\section*{Absorption-weighted Raman shift of a depth-graded stress}

\subsection*{1. Setting, conventions and statement}

A thick crystal fills $z>0$. A transparent stressor film covers the plane $z=0$; in Section 5 the crystal is silicon and the film a nitride. The laser enters along $+z$ and Stokes light is collected along $-z$. Both are plane waves at normal incidence, labelled $\ell$ (laser) and $s$ (scattered).

Fields vary in time as $e^{-i\omega t}$. At vacuum wavelength $\lambda$ and complex refractive index $n+i\kappa$ the wavevector in the crystal is
\begin{equation}
q=\frac{2\pi}{\lambda}(n+i\kappa)=k+\frac{ia}{2},\qquad a=\frac{4\pi\kappa}{\lambda}.
\label{eq:q}
\end{equation}
The amplitude decays as $e^{-az/2}$ and the intensity as $e^{-az}$: $a$ is the \emph{intensity} absorption coefficient. The two coefficients are kept apart until the last step of each derivation.

The Raman wavenumber $\nu$ is the laser wavenumber minus the scattered one. One optical phonon branch is observed, at $\nu_0$ in the unstressed crystal. Within the illuminated area the stress is a fixed tensor times a scalar amplitude $\sigma(z)$, with tension positive. It shifts the local phonon wavenumber by $D=-K\sigma$, with constant $K$. The depth profile is a premise:
\begin{equation}
\sigma(z)=\sigma_0e^{-z/L},\qquad D(z)=D_0e^{-z/L},\qquad D_0=-K\sigma_0 .
\label{eq:profile}
\end{equation}
Three abbreviations are used throughout:
\begin{equation}
b=a_\ell+a_s,\qquad \beta=b+\frac1L,\qquad x=bL .
\label{eq:abbr}
\end{equation}

For a background-free spectrum $S(\nu)$ the centroid and the measured shift are defined by
\begin{equation}
\bar\nu=\frac{\int\nu\,S(\nu)\,d\nu}{\int S(\nu)\,d\nu},\qquad
\Delta=\bar\nu-\bar\nu_{\mathrm{ref}} .
\label{eq:centroid}
\end{equation}
The reference $\bar\nu_{\mathrm{ref}}$ is the centroid of the same sample, in the same optics, with $D=0$. A single line has a profile $g\ge0$, which includes the instrument response and satisfies
\begin{equation}
\int g(y)\,dy=1,\qquad \int y\,g(y)\,dy=\mu .
\label{eq:g}
\end{equation}
The second integral is taken to converge absolutely; the Lorentzian is treated separately in Section 2.

\textbf{Result.} For $a_\ell=a_s=a$,
\begin{equation}
\Delta=D_0\,\frac{2aL}{1+2aL}.
\label{eq:result}
\end{equation}

\subsection*{2. First route: transport of intensity}

\paragraph{Premises.} Each slab $dz$ scatters independently of the others, so intensities add. It sends the fraction $\eta\,dz$ of the local laser intensity into the collected direction, with $\eta$ independent of depth and stress. Its spectrum is the profile $g$ displaced to $\nu_0+D(z)$. Light is Raman scattered once, and the attenuation of both beams is described by $a_\ell$ and $a_s$.

\paragraph{Inward path.} Let $I_0$ be the incident intensity and $T_\ell$ the fraction that passes through the film into the crystal. The Beer--Lambert law gives
\begin{equation}
\frac{dI}{dz}=-a_\ell I,\qquad I(z)=T_\ell I_0e^{-a_\ell z}.
\end{equation}

\paragraph{Outward path.} Let $U(z,\nu)$ be the spectral intensity of Stokes light that travels towards the surface. Across a slab it loses by absorption and gains by scattering. Its direction of travel is $-z$, so
\begin{equation}
-\frac{\partial U}{\partial z}=-a_sU+\eta\,I(z)\,g\bigl(\nu-\nu_0-D(z)\bigr).
\label{eq:transport}
\end{equation}
No light comes from the depth of the thick crystal: $U\to0$ as $z\to\infty$. Multiply by the integrating factor $e^{-a_sz}$:
\begin{equation}
-\frac{\partial}{\partial z}\bigl(Ue^{-a_sz}\bigr)
=\eta\,T_\ell I_0\,e^{-bz}\,g\bigl(\nu-\nu_0-D(z)\bigr).
\end{equation}
Integrate from $0$ to $\infty$. The left side becomes $U(0,\nu)$. A fraction $T_s$ of it leaves through the film, with $T_s$ and $a_s$ constant across the line. The detected spectrum is
\begin{equation}
S(\nu)=C\int_0^\infty e^{-bz}\,g\bigl(\nu-\nu_0-D(z)\bigr)\,dz,
\qquad C=\eta\,T_\ell T_sI_0 .
\label{eq:S1}
\end{equation}
Multiple reflections inside the film are contained in $T_\ell$ and $T_s$. Light reflected back into the crystal does not return. The film therefore contributes one factor common to all depths.

\paragraph{Moments.} Since $D$ is bounded and the integrals \eqref{eq:g} converge absolutely, Fubini's theorem allows the integration over $\nu$ to be done first. Put $y=\nu-\nu_0-D(z)$ at each depth:
\begin{align}
\int S\,d\nu&=C\int_0^\infty e^{-bz}\,dz=\frac Cb,\\
\int\nu\,S\,d\nu&=C\int_0^\infty e^{-bz}\bigl[\nu_0+\mu+D(z)\bigr]\,dz .
\end{align}
In the ratio $C$ cancels. Setting $D=0$ gives $\bar\nu_{\mathrm{ref}}=\nu_0+\mu$, and subtraction leaves
\begin{equation}
\Delta=\int_0^\infty w(z)\,D(z)\,dz,\qquad w(z)=b\,e^{-bz}.
\label{eq:weight}
\end{equation}
The weight $w$ has unit area and mean depth $1/b$. Equation \eqref{eq:weight} holds for any bounded profile $D(z)$.

\paragraph{Exponential profile.} Insert \eqref{eq:profile}:
\begin{equation}
\Delta=D_0\,b\int_0^\infty e^{-\beta z}\,dz=D_0\,\frac b\beta=D_0\,\frac{x}{1+x}.
\label{eq:route1}
\end{equation}
For $a_\ell=a_s=a$ we have $x=2aL$, which is \eqref{eq:result}. The factor 2 counts the inward and the outward path.

\paragraph{Lorentzian lines.} For $g(y)=(\gamma/\pi)/(y^2+\gamma^2)$, with half-width $\gamma$, the first moment does not converge absolutely. Define the centroid in the symmetric window $|\nu-\nu_0|<\Lambda$. A line displaced by $D$ has in this window the area
\begin{equation}
A=\frac1\pi\left[\arctan\frac{\Lambda-D}{\gamma}+\arctan\frac{\Lambda+D}{\gamma}\right]
\end{equation}
and the first moment about $\nu_0$
\begin{equation}
\int_{-\Lambda}^{\Lambda}y\,g(y-D)\,dy
=DA+\frac{\gamma}{2\pi}\ln\frac{(\Lambda-D)^2+\gamma^2}{(\Lambda+D)^2+\gamma^2}.
\end{equation}
As $\Lambda\to\infty$, $A\to1$ and the logarithm tends to zero, uniformly for $|D|\le|D_0|$. Hence \eqref{eq:weight} and \eqref{eq:route1} hold in this limit, with $\mu=0$.

\paragraph{Line shape.} Substitute $u=D/D_0=e^{-z/L}$ in \eqref{eq:S1}. Then $w\,|dz|=x\,u^{x-1}|du|$, and
\begin{equation}
S(\nu)=\frac Cb\int_0^1x\,u^{x-1}\,g(\nu-\nu_0-D_0u)\,du .
\label{eq:shape}
\end{equation}
The spectrum is $g$ convolved with a power-law distribution of shifts. In that distribution $u$ has mean $x/(x+1)$ and $u^2$ has mean $x/(x+2)$. The root-mean-square spread of the shifts about $\Delta$ is therefore
\begin{equation}
s_D=\frac{|D_0|}{x+1}\sqrt{\frac{x}{x+2}} .
\label{eq:spread}
\end{equation}

\subsection*{3. Second route: normal modes and a sum rule}

\paragraph{Premises.} Here amplitudes from different depths are added, and a phonon may extend over many layers. Divide the crystal into $N$ layers of thickness $d$, centred at
\begin{equation}
z_j=\bigl(j+\tfrac12\bigr)d,\qquad j=0,\dots,N-1 .
\end{equation}
Each layer carries one harmonic oscillator of the observed branch, with zero in-plane wavevector. Let $|j\rangle$ be the orthonormal states with one phonon in layer $j$. In this basis the one-phonon Hamiltonian, in wavenumber units, is taken to be
\begin{equation}
H=H_0+V,\qquad V=\sum_jD(z_j)\,|j\rangle\langle j| .
\label{eq:H}
\end{equation}
The matrix $H_0$ describes the unstressed crystal. It is Hermitian and otherwise arbitrary: it contains $\nu_0$, the couplings between layers and any change at the surface. Stress alters the diagonal elements and leaves the couplings unchanged. The normal modes satisfy
\begin{equation}
H|m\rangle=\nu_m|m\rangle,\qquad \sum_m|m\rangle\langle m|=1,
\label{eq:modes}
\end{equation}
where completeness follows from the spectral theorem for Hermitian matrices.

\paragraph{Optical amplitude of one layer.} The laser field at layer $j$ is proportional to $e^{iq_\ell z_j}$. Through a Raman polarizability that is the same in all layers, it drives a polarization sheet at the Stokes frequency. The field of a sheet of strength $F_j\propto e^{iq_\ell z_j}$ obeys the Helmholtz equation
\begin{equation}
\frac{d^2E}{dz^2}+q_s^2E=-F_j\,\delta(z-z_j).
\end{equation}
The outgoing solution is
\begin{equation}
E(z)=\frac{iF_j}{2q_s}\,e^{iq_s|z-z_j|};
\end{equation}
it solves the homogeneous equation on both sides, and its slope jumps by $-F_j$ at $z_j$. At the surface it carries the factor $e^{iq_sz_j}$. Transmission through the film multiplies it by a number independent of $j$, and no wave returns from below. Up to a common constant, the amplitude for scattering a photon to the detector while creating a phonon in layer $j$ is
\begin{equation}
\psi_j=e^{i(q_\ell+q_s)z_j}=e^{iQz_j}\,e^{-bz_j/2},\qquad Q=k_\ell+k_s ,
\label{eq:psi}
\end{equation}
by \eqref{eq:q} and \eqref{eq:abbr}. The optical constants are taken to be independent of stress, so $\psi_j$ is the same for sample and reference.

\paragraph{Spectrum.} Define $|\psi\rangle=\sum_j\psi_j|j\rangle$. The amplitude for creating mode $m$ is the coherent sum
\begin{equation}
\langle m|\psi\rangle=\sum_j\langle m|j\rangle\,\psi_j .
\end{equation}
Different modes are different final states, so by Fermi's golden rule their rates add. Each rate contains a thermal factor, one plus the Bose occupation, and frequency-dependent prefactors. These are taken as constant across the line, as is $q_s$. Each mode is given the profile $g$. Then
\begin{equation}
S(\nu)\propto\sum_m|\langle m|\psi\rangle|^2\,g(\nu-\nu_m).
\label{eq:S2}
\end{equation}

\paragraph{Sum rules.} The two sums needed for the centroid follow from \eqref{eq:modes} without finding the modes:
\begin{align}
\sum_m|\langle m|\psi\rangle|^2&=\sum_m\langle\psi|m\rangle\langle m|\psi\rangle=\langle\psi|\psi\rangle,\\
\sum_m\nu_m|\langle m|\psi\rangle|^2&=\sum_m\langle\psi|H|m\rangle\langle m|\psi\rangle=\langle\psi|H|\psi\rangle .
\end{align}
With \eqref{eq:centroid} and \eqref{eq:g},
\begin{equation}
\bar\nu=\mu+\frac{\langle\psi|H_0+V|\psi\rangle}{\langle\psi|\psi\rangle},\qquad
\bar\nu_{\mathrm{ref}}=\mu+\frac{\langle\psi|H_0|\psi\rangle}{\langle\psi|\psi\rangle}.
\end{equation}
The matrix $H_0$ drops out of the difference. Since $V$ is diagonal, the phase $e^{iQz_j}$ drops out too:
\begin{equation}
\Delta=\frac{\langle\psi|V|\psi\rangle}{\langle\psi|\psi\rangle}
=D_0\,\frac{\sum_je^{-\beta z_j}}{\sum_je^{-bz_j}} .
\label{eq:sumrule}
\end{equation}
No expansion in $V$ was made. The shifts may be larger or smaller than the couplings.

\paragraph{Summation.} Both sums are geometric. With the total thickness $t=Nd$,
\begin{equation}
\sum_{j=0}^{N-1}e^{-bz_j}=e^{-bd/2}\,\frac{1-e^{-bt}}{1-e^{-bd}}=\frac{1-e^{-bt}}{2\sinh(bd/2)},
\end{equation}
and likewise with $\beta$ in place of $b$. Therefore
\begin{equation}
\Delta=D_0\,\frac{\sinh(bd/2)}{\sinh(\beta d/2)}\;\frac{1-e^{-\beta t}}{1-e^{-bt}} .
\label{eq:layers}
\end{equation}

\paragraph{Limits.} For a thick crystal, $N\to\infty$ at fixed $d$, the last fraction tends to 1. For thin layers use $\sinh v=v(1+v^2/6+\dots)$ and $\beta^2-b^2=(1+2x)/L^2$:
\begin{equation}
\Delta=D_0\,\frac{x}{1+x}\left[1-\frac{(1+2x)\,d^2}{24L^2}+O(d^4)\right].
\label{eq:route2}
\end{equation}
The limit $d\to0$ with $a_\ell=a_s=a$ gives \eqref{eq:result} again.

\paragraph{Two coupled layers.} For $N=2$ the modes can be written out. Let $\bar D$ be the mean of $D(z_0)$ and $D(z_1)$, let $\epsilon=[D(z_0)-D(z_1)]/2$, and let $J\ne0$ be a real coupling:
\begin{equation}
H=(\nu_0+\bar D)\,1+M,\qquad
M=\begin{pmatrix}\epsilon&J\\J&-\epsilon\end{pmatrix},\qquad R=\sqrt{\epsilon^2+J^2}.
\end{equation}
Since $M^2=R^2\,1$, the modes lie at $\nu_0+\bar D\pm R$ and have the projectors $\tfrac12(1\pm M/R)$. With \eqref{eq:psi} their fractions of the total intensity are
\begin{equation}
p_\pm=\frac12\left(1\pm\frac YR\right),\qquad
Y=\frac{\langle\psi|M|\psi\rangle}{\langle\psi|\psi\rangle}
=\epsilon\tanh\frac{bd}{2}+\frac{J\cos Qd}{\cosh(bd/2)} .
\end{equation}
The centroid is $\mu+\nu_0+\bar D+Y$. In the reference $\bar D=\epsilon=0$, and the term in $J$ remains. Subtraction gives
\begin{equation}
\Delta=\bar D+\epsilon\tanh\frac{bd}{2},
\end{equation}
which equals \eqref{eq:layers} for $N=2$. The splitting, the intensities and the two centroids depend on $J$; the shift $\Delta$ does not.

\subsection*{4. What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item Single Raman scattering, in backscattering at normal incidence, with absorption coefficients independent of depth and stress. This makes the attenuation exponential, with the same rate $b$ for sample and reference.
\item A scattering strength independent of depth and stress. A depth-dependent $\eta$ in \eqref{eq:transport} would replace $w$ by a weight proportional to $\eta(z)e^{-bz}$.
\item A film that adds no signal in the spectral window and has constant transmission across the line. Its factor then cancels in \eqref{eq:centroid}.
\item One phonon branch, with the shift profile \eqref{eq:profile} uniform over the illuminated area. Sample and reference differ by this shift and by nothing else; in particular they have the same temperature.
\item The centroid of the whole line as the measured quantity.
\item A thick crystal. If the scattering region ends at depth $t$ without reflection, the limit $d\to0$ of \eqref{eq:layers} multiplies the result by $(1-e^{-\beta t})/(1-e^{-bt})$. Cutting off \eqref{eq:S1} at $t$ gives the same factor. As $\beta>b$, it lies between 1 and $1/(1-e^{-bt})$, so ``thick'' means $bt\gg1$, whatever the value of $L$.
\item Equal absorption coefficients, used in the last step. For unequal ones, \eqref{eq:result} holds with $a=(a_\ell+a_s)/2$.
\end{itemize}

\paragraph{The first route in addition.} The phonon response is local: each depth has its own line, centred by the stress at that depth. Contributions from different depths do not interfere, and the crystal is a continuum. No Hamiltonian and no optical phase is needed. The moment calculation uses the area and the mean of $g$ and nothing else, so the width of the local line may vary with depth if these two stay fixed. With a depth-independent $g$ the route also gives the whole line shape \eqref{eq:shape}.

\paragraph{The second route in addition.} The phonons are harmonic modes of a Hermitian matrix, and their damping enters through a common profile $g$. The golden rule applies, with thermal and frequency factors constant across the line. Stress enters on the diagonal of \eqref{eq:H}; a stress-dependent coupling would add its off-diagonal elements to $\langle\psi|V|\psi\rangle$ in \eqref{eq:sumrule}. The layers are thin, $\beta d\ll1$, with the leading correction given in \eqref{eq:route2}. Locality is not assumed. The reference has to be the unstressed centroid in the same optics: the two-layer case shows that this centroid can differ from $\nu_0+\mu$.

\paragraph{Relation between the routes.} Take $H_0=\nu_0\,1$, so that the layers are uncoupled. The layer states are then normal modes, with $\nu_j=\nu_0+D(z_j)$ and $|\langle j|\psi\rangle|^2=e^{-bz_j}$. Equation \eqref{eq:S2} becomes the midpoint sum for the integral \eqref{eq:S1}. The line shape of the first route is thus the uncoupled, thin-layer case of the second. The centroid shift \eqref{eq:result} holds with coupling as well.

\subsection*{5. Model: silicon under a nitride stressor at 364 nm}

The laser wavelength is 364 nm. For $\nu_0$ take the transverse optical wavenumber of silicon, 517 cm$^{-1}$ (compiled value, Ioffe Institute). The Stokes wavelength is $(1/\lambda_\ell-\nu_0)^{-1}=371.0$ nm.

The remaining parameters are assumed, and the results below belong to the model. The nitride is taken as transparent at both wavelengths. Assume $a=0.1$ nm$^{-1}$ at both wavelengths, a compressive interface stress $\sigma_0=-0.5$ GPa, a decay length $L=15$ nm and a coefficient $K=4$ cm$^{-1}$/GPa.

The interface shift is $D_0=2$ cm$^{-1}$, the mean sampling depth is $1/(2a)=5$ nm, and $x=3$. Equation \eqref{eq:result} gives
\begin{equation}
\Delta=1.50\ \mathrm{cm}^{-1}.
\end{equation}
Read as a uniform stress, this shift corresponds to $-\Delta/K=-0.375$ GPa, or 75 percent of the interface stress. By \eqref{eq:result} the fraction is one half at $L=1/(2a)$ and tends to 1 for $2aL\gg1$. For $2aL\ll1$ the shift tends to $2aD_0L$, which is $2a$ times the depth integral of $D$.

The shift rises in proportion to $L$ for a shallow stress and levels off towards $D_0$ for a deep one, as the logarithmic plot of \eqref{eq:result} shows for fixed $a=0.1$ nm$^{-1}$ and $D_0=2$ cm$^{-1}$. The two limits cross at $L=1/(2a)=5$ nm, and the full result stays below both. The model value $L=15$ nm lies in the bend between them, where neither limit is accurate.

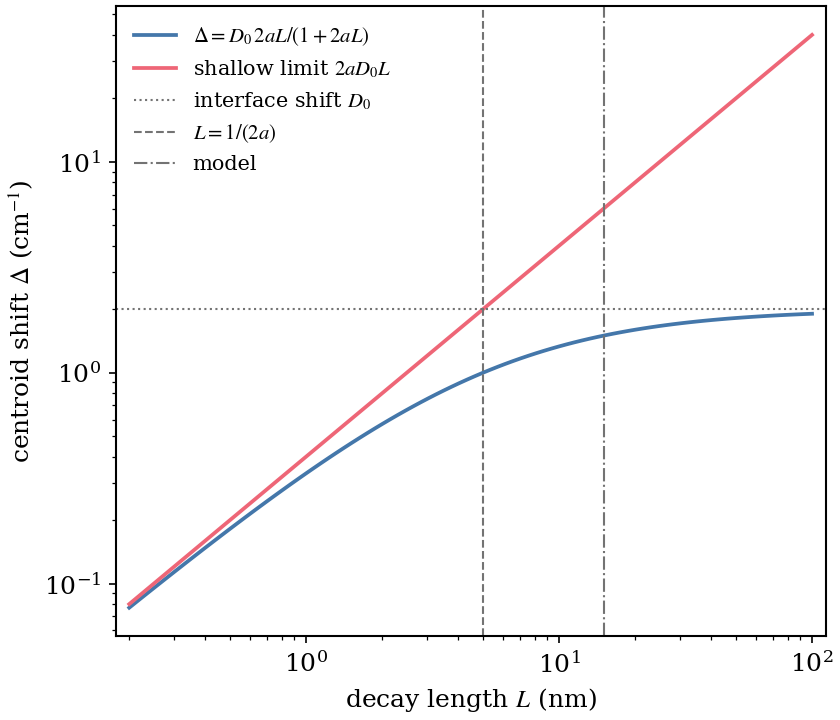

In the first route the local shifts have the spread $s_D=0.387$ cm$^{-1}$, by \eqref{eq:spread}. For a Lorentzian of assumed half-width $\gamma=1.5$ cm$^{-1}$, the maximum of \eqref{eq:shape} lies 1.53 cm$^{-1}$ above $\nu_0$. This is larger than $\Delta$, so the position of the maximum cannot be substituted for the centroid in \eqref{eq:result}.

In the second route assume $N=200$ layers of thickness $d=0.5$ nm. Equation \eqref{eq:layers} gives $\Delta=1.4995$ cm$^{-1}$ for any $H_0$. This lies 0.0324 percent below the continuum value; the $d^2$ term of \eqref{eq:route2} gives 0.0324 percent.

If the Stokes coefficient is instead assumed to be $a_s=0.05$ nm$^{-1}$, with $a_\ell$ unchanged, then $x=2.25$ and \eqref{eq:route1} gives $\Delta=1.38$ cm$^{-1}$. The shift is smaller because the weight $w$ extends to greater depth, where the stress is weaker.